# Appendix: Drying of flux solvent trapped under a low-standoff component

## Conventions and premises

A component stands at a uniform height $h$ above a substrate. Both surfaces are flat, parallel and impermeable. At time $t=0$ a single-component liquid fills the gap completely. As it evaporates, the remaining liquid stays in place as one compact body, and its front is a vertical wall that spans the gap and recedes inward.

Two shapes are treated.

- **Strip:** a long component of width $2L$. Its two long sides are open and its ends are closed, so that all fields depend on the distance $x$ from the nearer open side. The front lies at $x=s(t)$, with $s(0)=0$.
- **Disc:** a circular component of radius $R$, open around its rim. The front is a circle of radius $a(t)$, with $a(0)=R$.

The symbol $c$ denotes the mass of vapour per volume of gas, $D$ its diffusion coefficient, and $\rho_l$ the density of the liquid. Temperature is uniform and constant. The vapour is saturated at the front, $c=c_{\rm sat}$, and is swept away at the open edge, $c=0$. The value of $c_{\rm sat}$ is taken as independent of $h$, as is $D$.

Problems 1 to 4 use two further premises. The vapour is dilute, so that it moves by diffusion through gas at rest. The profile is quasi-steady: at each instant it is the steady profile that belongs to the current front position. Problem 5 removes the quasi-steady premise, and Problem 6 removes the dilute one.

## Problem 1. Vapour flux out of a partly emptied strip

*Find the vapour profile and the evaporation rate when the front of the strip lies at depth $s$.*

**Solution.** In a steady state without sources the diffusion equation reduces to $d^2c/dx^2=0$. The solution with $c(0)=0$ and $c(s)=c_{\rm sat}$ is

$$c(x)=c_{\rm sat}\,\frac{x}{s}.$$

The concentration rises inward, so the vapour flows outward. The mass that crosses unit area of the gap per unit time is

$$j=D\,\frac{dc}{dx}=\frac{D\,c_{\rm sat}}{s}.$$

A length $W$ of one open side has the cross-section $hW$ and therefore releases vapour at the rate $hW D c_{\rm sat}/s$. This rate is proportional to the gap height and falls as the front recedes.

## Problem 2. Drying time of the strip

*Derive the motion of the front and the time at which the strip is dry.*

**Solution.** When the front advances by $ds$, a length $W$ of one half of the strip loses the liquid mass $\rho_l hW\,ds$. Equating the loss per unit time to the rate of Problem 1 gives

$$\rho_l hW\,\frac{ds}{dt}=hW\,\frac{D c_{\rm sat}}{s}
\quad\Longrightarrow\quad
s\,\frac{ds}{dt}=\frac{D c_{\rm sat}}{\rho_l}.$$

The height $h$ cancels: a taller gap holds more liquid and offers the vapour a wider channel in the same proportion. Integration from $s(0)=0$ yields

$$s(t)=\sqrt{\frac{2Dc_{\rm sat}\,t}{\rho_l}}.$$

The fronts from the two open sides meet at the centre line when $s=L$. The drying time is therefore

$$\boxed{t_{\rm strip}=\frac{\rho_l L^2}{2Dc_{\rm sat}}}$$

Doubling the width of the component makes the drying time four times as long.

## Problem 3. Drying time of the disc

*Repeat the derivation for a circular component.*

**Solution.** In the emptied ring $a<r<R$ the steady diffusion equation is

$$\frac{d}{dr}\!\left(r\,\frac{dc}{dr}\right)=0 .$$

With $c(a)=c_{\rm sat}$ and $c(R)=0$ its solution is

$$c(r)=c_{\rm sat}\,\frac{\ln(R/r)}{\ln(R/a)} .$$

The total outward flow through a cylinder of radius $r$ and height $h$ is

$$-2\pi r h D\,\frac{dc}{dr}=\frac{2\pi hDc_{\rm sat}}{\ln(R/a)},$$

which is the same at every $r$, as a steady state requires. The liquid mass is $\rho_l\pi a^2h$, and its rate of loss equals this flow:

$$-2\pi\rho_l h\,a\,\frac{da}{dt}=\frac{2\pi hDc_{\rm sat}}{\ln(R/a)}
\quad\Longrightarrow\quad
-a\ln\!\frac{R}{a}\;\frac{da}{dt}=\frac{Dc_{\rm sat}}{\rho_l}.$$

Again $h$ cancels. An antiderivative of $u\ln(R/u)$ is $\tfrac12u^2\ln(R/u)+\tfrac14u^2$, so that integration from the rim to the radius $a$ gives

$$\frac{Dc_{\rm sat}\,t}{\rho_l}=\int_a^R u\ln\frac{R}{u}\,du
=\frac{R^2-a^2}{4}-\frac{a^2}{2}\ln\frac{R}{a}.$$

As $a\to0$ the term $a^2\ln(R/a)$ vanishes, and

$$\boxed{t_{\rm disc}=\frac{\rho_l R^2}{4Dc_{\rm sat}}}$$

For $R=L$ the disc dries in half the time of the strip.

## Problem 4. How much liquid is left on the way

*Express the elapsed time through the fraction $f$ of the initial liquid that remains, for both shapes.*

**Solution.** In the strip the remaining fraction is $f=1-s/L$. Since $s^2$ grows in proportion to time,

$$\frac{t}{t_{\rm strip}}=(1-f)^2 .$$

In the disc $f=a^2/R^2$, hence $\ln(R/a)=-\tfrac12\ln f$. Dividing the result of Problem 3 by $t_{\rm disc}$ gives

$$\frac{t}{t_{\rm disc}}=1-f+f\ln f .$$

The two laws give the following elapsed times, each as a fraction of the full drying time of its own shape.

| Liquid left, $f$ | Strip, $t/t_{\rm strip}$ | Disc, $t/t_{\rm disc}$ |
|---|---|---|
| 3/4 | 0.0625 | 0.0342 |
| 1/2 | 0.250 | 0.153 |
| 1/4 | 0.562 | 0.403 |
| 1/10 | 0.810 | 0.670 |

Half of the liquid leaves the strip in the first quarter of the drying time. The last tenth takes a share 0.190 of the drying time in the strip and 0.330 in the disc. A loss of mass measured early therefore overstates the progress toward a dry gap if it is extrapolated linearly.

The curve of the disc lies below that of the strip at every stage between the full and the dry gap, and it rises more steeply as the last liquid goes. Plotted is the elapsed time against the fraction $f$ of liquid left, with each time divided by the full drying time of its own shape, so that neither curve depends on the size of the component or on the properties of the liquid.

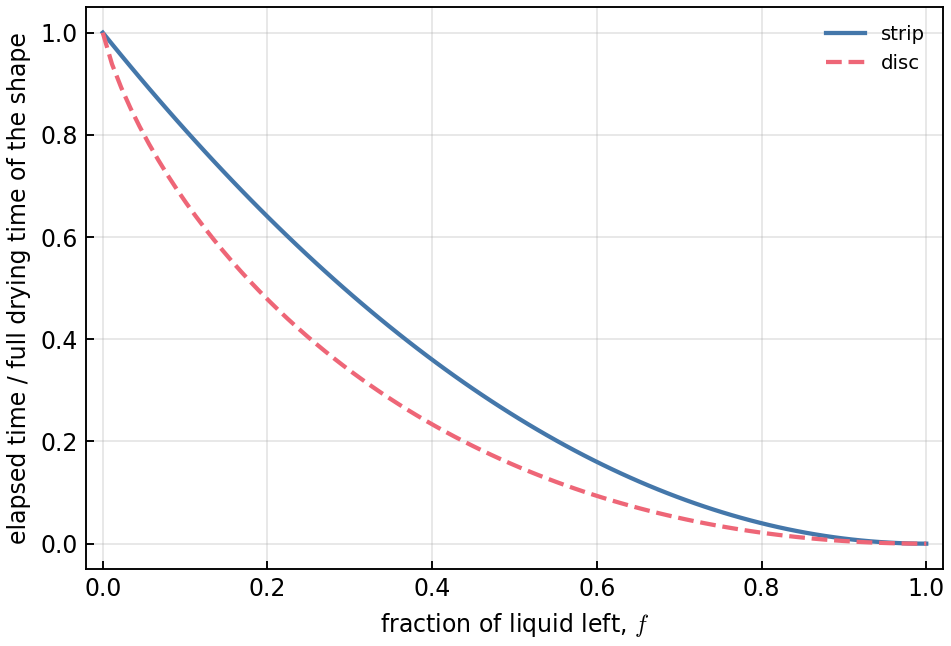

## Problem 5. Bounds on the quasi-steady error

*Keep the gas at rest, but let the vapour profile obey the time-dependent diffusion equation. Show that the drying time $t_{\rm d}$ of either shape satisfies*

$$\left(1-\frac{c_{\rm sat}}{\rho_l}\right)t_{\rm qs}\le t_{\rm d}\le t_{\rm qs},$$

*where $t_{\rm qs}$ is the quasi-steady time of Problem 2 or 3.*

**Solution for the strip.** The equation is $\partial c/\partial t=D\,\partial^2c/\partial x^2$ for $0<x<s(t)$. When the front moves by $ds$, the liquid supplies the mass $\rho_l\,ds$ per unit area. Of this, $c_{\rm sat}\,ds$ stays as vapour in the newly emptied space and the rest diffuses away:

$$(\rho_l-c_{\rm sat})\,\frac{ds}{dt}=D\left.\frac{\partial c}{\partial x}\right|_{x=s}.$$

Consider the moment $m(t)=\int_0^{s}x\,c\,dx$. Its derivative contains a term from the moving limit and a term from the diffusion equation, which is integrated by parts:

$$\frac{dm}{dt}=s\,c_{\rm sat}\frac{ds}{dt}+D\,s\left.\frac{\partial c}{\partial x}\right|_{x=s}-D\,c_{\rm sat}
=\rho_l\,s\,\frac{ds}{dt}-Dc_{\rm sat}.$$

The second equality uses the mass balance at the front. Since $m(0)=0$, integration in time gives

$$Dc_{\rm sat}\,t=\tfrac12\rho_l s^2-\int_0^s x\,c\,dx .$$

By the maximum principle for the diffusion equation, $0\le c\le c_{\rm sat}$. The integral therefore lies between $0$ and $\tfrac12c_{\rm sat}s^2$. Setting $s=L$ and dividing by $Dc_{\rm sat}$ proves the bounds.

**Solution for the disc.** The diffusion equation is now $r\,\partial c/\partial t=D\,\partial(r\,\partial c/\partial r)/\partial r$, and the balance at the front reads

$$(\rho_l-c_{\rm sat})\,\frac{da}{dt}=D\left.\frac{\partial c}{\partial r}\right|_{r=a}.$$

Both sides are negative. The suitable moment has the weight $r\ln(R/r)$. Two integrations by parts, with $c(R)=0$, give

$$\int_a^R\ln\frac Rr\;\frac{\partial}{\partial r}\!\left(r\frac{\partial c}{\partial r}\right)dr
=-a\ln\frac Ra\left.\frac{\partial c}{\partial r}\right|_{r=a}-c_{\rm sat}.$$

Adding the term $-a\ln(R/a)\,c_{\rm sat}\,da/dt$ from the moving limit and inserting the balance leads to

$$\frac{d}{dt}\int_a^R r\ln\frac Rr\;c\,dr=-\rho_l\,a\ln\frac Ra\,\frac{da}{dt}-Dc_{\rm sat}.$$

Integration from the start until $a=0$ gives

$$Dc_{\rm sat}\,t_{\rm d}=\tfrac14\rho_lR^2-\int_0^R r\ln\frac Rr\;c\,dr .$$

Here $c$ is the profile at the moment of drying. With $0\le c\le c_{\rm sat}$ the integral lies between $0$ and $\tfrac14c_{\rm sat}R^2$, which proves the same bounds. The relative error of the quasi-steady time is thus at most $c_{\rm sat}/\rho_l$ for both shapes.

## Problem 6. Vapour that is not dilute

*Let the vapour have the mole fraction $y_s<1$ at the front. The profile is again quasi-steady, and the total pressure is uniform. The carrier gas does not dissolve in the liquid, and its net flux is set to zero at each front position. Find the corrected drying times.*

**Solution.** Let $C$ be the total number of moles per volume, which is constant for an ideal gas at uniform temperature and pressure. In the strip, the outward molar flux $J$ of vapour is the sum of diffusion and of the flow of the whole mixture. Because the carrier has no net flux, the mixture flows with the flux $J$ as well, and the vapour's share of it is $yJ$:

$$J=CD\,\frac{dy}{dx}+yJ
\quad\Longrightarrow\quad
J=\frac{CD}{1-y}\,\frac{dy}{dx}.$$

Since $J$ is independent of $x$, integration from the open edge ($y=0$) to the front ($y=y_s$) gives

$$J=\frac{CD}{s}\,\ln\frac{1}{1-y_s}.$$

With the molar mass $M$, the saturated vapour density is $c_{\rm sat}=MCy_s$. The mass flux becomes

$$MJ=B\,\frac{Dc_{\rm sat}}{s},\qquad B=\frac{1}{y_s}\ln\frac{1}{1-y_s}.$$

This is the flux of Problem 1 multiplied by $B$. In the disc the factor $1/(1-y)$ enters the radial flux in the same way, and integration over $dr/r$ multiplies the flow of Problem 3 by the same $B$. Because $B$ does not depend on the position of the front, both drying times are divided by it:

$$t_{\rm strip}=\frac{\rho_lL^2}{2BDc_{\rm sat}},\qquad
t_{\rm disc}=\frac{\rho_lR^2}{4BDc_{\rm sat}}.$$

The series $B=1+y_s/2+y_s^2/3+\dots$ has positive terms. The outward flow of the mixture thus shortens the drying, and the dilute results return as $y_s\to0$.

## Problem 7. A high-boiling glycol under a long connector at 200 °C

*A connector of width 4 mm stands 0.05 mm above a board. Its long sides are open and its ends are closed. The gap is full of glycol from the flux when the assembly reaches 200 °C, and a stream of dry nitrogen at a total pressure of 100 kPa keeps the open sides free of vapour. The temperature is then held for 120 s. Is the gap dry at the end of the hold? If not, how much glycol remains, and how wide could a connector be that dries in this time?*

*The glycol is a model liquid with these assumed parameters at the holding temperature: molar mass 150 g/mol, liquid density 900 kg/m³, saturated vapour pressure 10 kPa, and diffusion coefficient in nitrogen 0.12 cm²/s.*

**Solution.** The half-width is $L=$ 2 mm, and the absolute temperature is $T=$ 473.15 K. With the gas constant $R_g$ and the vapour pressure $p_v$, the ideal-gas law gives the saturated vapour density

$$c_{\rm sat}=\frac{Mp_v}{R_gT},$$

which is 0.381 kg/m³.

*Dilute estimate.* Problem 2 gives $t_{\rm strip}=\rho_lL^2/(2Dc_{\rm sat})=$ 393 s.

*Correction for the flow of the mixture.* The mole fraction at the front is the ratio of the vapour pressure to the total pressure, $y_s=$ 0.100. Problem 6 then gives $B=$ 1.054 and a corrected drying time of 373 s, or 6.22 minutes.

*Storage of vapour.* The ratio $c_{\rm sat}/\rho_l$ is 0.042 %. By Problem 5 this bounds the relative quasi-steady error of the dilute estimate.

*State after the hold.* The corrected drying time exceeds the hold of 120 s, so the gap is still wet. The fronts have receded from each side by

$$s=L\sqrt{\frac{t}{t_{\rm strip}}},$$

which is 1.13 mm. The remaining fraction $f=1-s/L$ is 43.3 % of the initial glycol.

The time and the fraction do not contain the standoff, but the mass does. The full gap holds $2Lh\rho_l=$ 0.180 g of glycol per metre of connector, of which 0.0780 g per metre remain. At twice the standoff, twice this mass would remain after the same hold.

*Widest connector that dries.* The depth reached by a front does not depend on $L$ until the two fronts meet. A connector therefore dries within the hold if its width is at most $2s=$ 2.27 mm. To dry the given connector at the same temperature, the hold must last at least 373 s. These values are those of the model liquid; for other parameters the time scales as $\rho_lL^2/(BDc_{\rm sat})$.